# Bakker equation: how a liquid copper slab responds to a change

## Question

A liquid copper slab, described by an embedded-atom potential, lies across a periodic cell. Its two planar faces are normal to $z$ and meet the vapour. The cell averages of the pressure tensor give the anisotropy

$$D=P_{zz}-\tfrac12(P_{xx}+P_{yy}).$$

One condition is changed at a time:

1. the vapour gap is widened;
2. the slab is thickened in the same cell;
3. the cell is stretched sideways at fixed volume;
4. the slab is split into two;
5. the potential is made stronger at fixed temperature;
6. the reading of $P_{zz}$ acquires an offset.

What happens to $D$, and what happens to the surface tension $\gamma$?

## Premises and conventions

- Pressure is positive in compression. $L_z$ is the cell length, $A=L_xL_y$ the cross-section, $V=AL_z$ the volume.
- The atoms are classical, and there is no external force and no mean flow.
- Averages depend on $z$ alone, and the $x$ and $y$ directions are equivalent.
- Liquid and vapour coexist. Each has an isotropic bulk region between the faces, so the faces do not interact.
- The local tensor is normalised so that its average over the cell is the virial tensor given below.
- $\gamma$ is the excess free energy per area of one face. The phase is liquid, so $\gamma$ does not depend on the stretch of the cell.

## Result to be used

**Force balance.** At rest, $\nabla\cdot\mathbf P=0$. Averages do not vary along $x$ and $y$, so the $z$ component reads

$$\frac{dP_{zz}}{dz}=0 .$$

Hence the normal pressure $P_N$ is the same in liquid, face and vapour. The tangential pressure $P_T(z)=P_{xx}(z)=P_{yy}(z)$ may vary. In either bulk phase isotropy requires $P_T=P_N$.

**Virial.** The potential energy is

$$E=\sum_i F(\bar\rho_i)+\sum_{i<j}\phi(r_{ij}),\qquad \bar\rho_i=\sum_{j\ne i}f(r_{ij}).$$

Its derivative with respect to one pair distance, taken as an independent variable, is

$$\psi_{ij}=\phi'(r_{ij})+\left[F'(\bar\rho_i)+F'(\bar\rho_j)\right]f'(r_{ij}).$$

With $a$ standing for $x$, $y$ or $z$, the cell average of the pressure is

$$VP_{aa}=Nk_BT-\Big\langle\sum_{i<j}\psi_{ij}\frac{a_{ij}^2}{r_{ij}}\Big\rangle .$$

**Work at fixed volume.** Scale $x$ by $e^{\varepsilon}$ and $z$ by $e^{-\varepsilon}$. Then $V$ is fixed and $dA=A\,d\varepsilon$. In scaled coordinates the configuration integral depends on $\varepsilon$ through $E$ alone, so

$$\frac{d\mathcal F}{d\varepsilon}=\Big\langle\frac{dE}{d\varepsilon}\Big\rangle=\Big\langle\sum_{i<j}\psi_{ij}\frac{x_{ij}^2-z_{ij}^2}{r_{ij}}\Big\rangle=V(P_{zz}-P_{xx}).$$

The kinetic terms cancel in the difference.

Coexistence fixes both bulk densities at given $T$. With equimolar dividing surfaces, $N$ and $V$ then fix the volumes of liquid and vapour. The bulk free energy is therefore constant during the stretch, and two faces give $d\mathcal F=2\gamma\,dA$. Equating the two expressions and using $P_{xx}=P_{yy}$,

$$\boxed{\gamma=\frac{L_z}{2}\left[P_{zz}-\tfrac12(P_{xx}+P_{yy})\right]}$$

**Local form.** The cell average of $P_{zz}$ is $P_N$, and that of $P_{xx}$ is $L_z^{-1}\int P_T\,dz$. The two faces are mirror images and share the integral equally. For one face, integrated from bulk liquid to bulk vapour,

$$\boxed{\gamma=\int\left[P_N-P_T(z)\right]dz}$$

This is the Bakker equation. For $n$ equivalent faces in the cell the same steps give

$$D=\frac{n\gamma}{L_z}.$$

A change can thus act on $D$ through three quantities: the number of faces, the tension and the cell length.

## Prediction by reasoning

**1. Wider gap.** Vapour is added at its coexistence density. It is isotropic and adds nothing to the integral, so $\gamma$ stays. The same integral is averaged over a longer cell, so $D$ falls as $1/L_z$.

**2. Thicker slab.** Bulk liquid replaces bulk vapour, and both have $P_T=P_N$. The faces move apart but keep their profiles. Neither $\gamma$ nor $D$ changes.

**3. Sideways stretch.** The area grows at fixed $V$, so $L_z$ shrinks by the same factor. The tension stays and $D$ rises in proportion to $A$. The stretch costs work because new surface is made.

**4. Split slab.** Two slabs have four faces. Let each keep a bulk interior, and restrict the averages to two-slab configurations. Then $\gamma$ stays and $D$ doubles. Putting this $D$ into the two-face formula would report twice the tension.

**5. Stronger potential.** Multiply both $\phi$ and $F$ by $\lambda>1$, so that $E\to\lambda E$, and keep $T$. Two effects add:

- every pair term $\psi_{ij}$ grows by $\lambda$;
- the Boltzmann factor $e^{-\lambda E/k_BT}$ is that of the old potential at the lower temperature $T/\lambda$.

If the old tension falls with temperature, both effects raise $\gamma$. The relative rise then exceeds $\lambda-1$, and $D$ follows $\gamma$.

**6. Offset in $P_{zz}$.** A positive offset $\delta$ in this component alone raises the apparent $D$ by $\delta$. The formula multiplies it by $L_z/2$, so the error in $\gamma$ grows with the cell. An equal offset in all three diagonal components cancels.

## Calculation

### Reference state

The cell has $L_z=$ 15 nm and $A=$ 16 nm², the slab has thickness $d=$ 6 nm, and $T=$ 1500 K. With $z=0$ at the centre of the slab, the tangential deficit is modelled by two Gaussians:

$$P_N-P_T(z)=S\left[e^{-(z-d/2)^2/w^2}+e^{-(z+d/2)^2/w^2}\right].$$

The peak $S=$ 2 GPa and the width $w=$ 0.35 nm are assumed parameters. All results below therefore belong to this model slab. One Gaussian integrates to

$$\gamma_0=\sqrt\pi\,S\,w .$$

This is 1.24 J/m². The reference anisotropy $D_0=2\gamma_0/L_z$ is 0.165 GPa. It is positive: the tangential pressure, averaged over the cell, lies below the normal pressure by this amount.

### Change 1: gap

The cell grows to 20 nm with $d$ fixed:

$$D_1=\frac{2\gamma_0}{L_z'}=D_0\frac{L_z}{L_z'} .$$

The new value is 0.124 GPa, a change of −25.0 percent. Multiplying by the new $L_z'/2$ returns $\gamma_0$.

### Change 2: thickness

The slab grows to 8 nm at the original $L_z$. The two Gaussians shift and their areas stay the same. Hence $D_2=D_0$ and $\gamma=\gamma_0$.

### Change 3: stretch

The area is multiplied by $s=$ 1.1 at fixed $N$, $V$ and $T$. The cell length becomes $L_z/s$ and the slab thickness $d/s$, so

$$D_3=\frac{2\gamma_0 s}{L_z}=sD_0 .$$

This is 0.182 GPa. The reversible work on the slab follows by integrating over the stretch:

$$W=\int V D\,\frac{dA}{A}=\int 2\gamma_0\,dA=2\gamma_0A(s-1).$$

In the last expression $A$ is the initial area. The work is 24.8 eV. The growth of $D$ along the path is offset by the shrinking $L_z$, so the work is linear in the added area.

### Change 4: split

The liquid forms two slabs of thickness $d/2$ in the original cell:

$$D_4=\frac{4\gamma_0}{L_z}=2D_0 .$$

This is 0.331 GPa. The correct prefactor for recovering the tension is now $L_z/4$. At equal liquid volume, the two extra faces raise the free energy by $2\gamma_0A$, which is 248 eV.

### Change 5: potential

By the virial expression and the Boltzmann factor,

$$\gamma_\lambda(T)=\lambda\,\gamma_1(T/\lambda),$$

where $\gamma_1$ is the tension with the old potential. Differentiation at $\lambda=1$ gives

$$\left.\frac{d\gamma_\lambda}{d\lambda}\right|_{\lambda=1}=\gamma_1-T\frac{d\gamma_1}{dT}.$$

Assume that between $T/\lambda$ and $T$ the slab stays liquid and its tension is linear, $\gamma_1(T')=\gamma_0-b(T'-T)$, with the assumed slope parameter $b=$ 0.0002 J/(m² K). Then

$$\gamma_\lambda(T)=\gamma_0+(\lambda-1)(\gamma_0+bT).$$

For $\lambda=$ 1.05 the old potential is to be evaluated at 1429 K. The new tension is 1.32 J/m², a rise of 6.21 percent. The energy scale itself rose by 5.0 percent; the excess comes from the term $bT$. The anisotropy $D_5=2\gamma_\lambda/L_z$ is 0.176 GPa.

### Change 6: offset

Let $\delta=$ 0.001 GPa. The apparent tension is

$$\gamma_{\rm app}=\frac{L_z}{2}(D_0+\delta)=\gamma_0+\frac{L_z\delta}{2}.$$

The error is 0.00750 J/m², or 0.604 percent of $\gamma_0$. In the cell of change 1 the same offset gives 0.0100 J/m². Widening the gap leaves the true tension alone but enlarges this error.

## Summary of responses

For change 6 the table lists apparent values.

| Change | $D$ (GPa) | $\gamma$ (J/m²) | Response of $D$ | Response of $\gamma$ |
|---|---:|---:|---|---|
| Reference | 0.165 | 1.24 | – | – |
| 1. Wider gap | 0.124 | 1.24 | falls as $1/L_z$ | none |
| 2. Thicker slab | 0.165 | 1.24 | none | none |
| 3. Sideways stretch | 0.182 | 1.24 | rises as $A$ | none |
| 4. Split slab | 0.331 | 1.24 | doubles | none |
| 5. Stronger potential | 0.176 | 1.32 | rises with $\gamma$ | rises |
| 6. Offset in $P_{zz}$ | 0.166 | 1.25 | rises by $\delta$ | rises by $L_z\delta/2$ |

## Two changes together

The relation $D=n\gamma/L_z$ gives the ratio for combined changes:

$$\frac{D'}{D}=\frac{n'}{n}\,\frac{\gamma'}{\gamma}\,\frac{L_z}{L_z'} .$$

Apply changes 1 and 5 together. The number of faces stays, the tension rises and the cell lengthens. The ratio is 0.797: $D$ falls although $\gamma$ rises. The sign of a change in $D$ therefore does not fix the sign of the change in $\gamma$; the number of faces and the cell length must enter as well.

$D$ falls along every curve as the gap widens, and a step from the reference curve at $L_z=$ 15 nm to the stronger-potential curve at 20 nm leads downwards although the tension is higher. The curves show $D=n\gamma/L_z$ for the reference slab, for the potential strengthened by $\lambda=$ 1.05 and for the split slab, all at $T=$ 1500 K with a total liquid thickness of 6 nm, $S=$ 2 GPa and $w=$ 0.35 nm. At equal $L_z$ the split slab has twice the reference $D$ with the same tension.

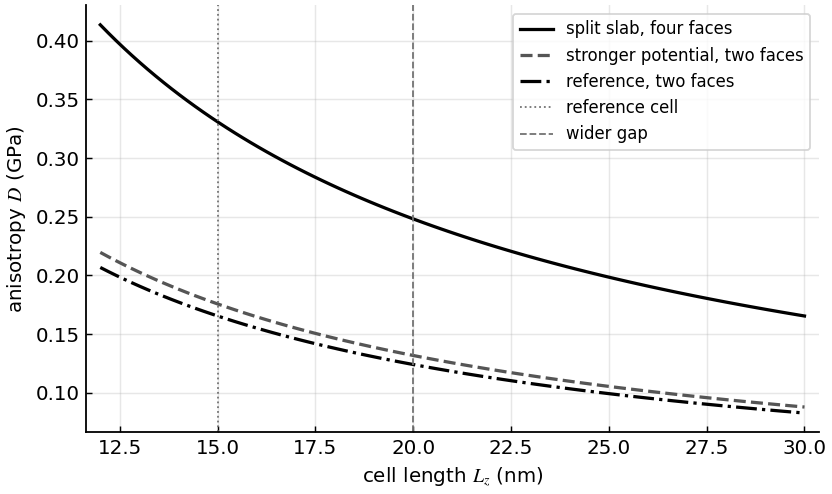

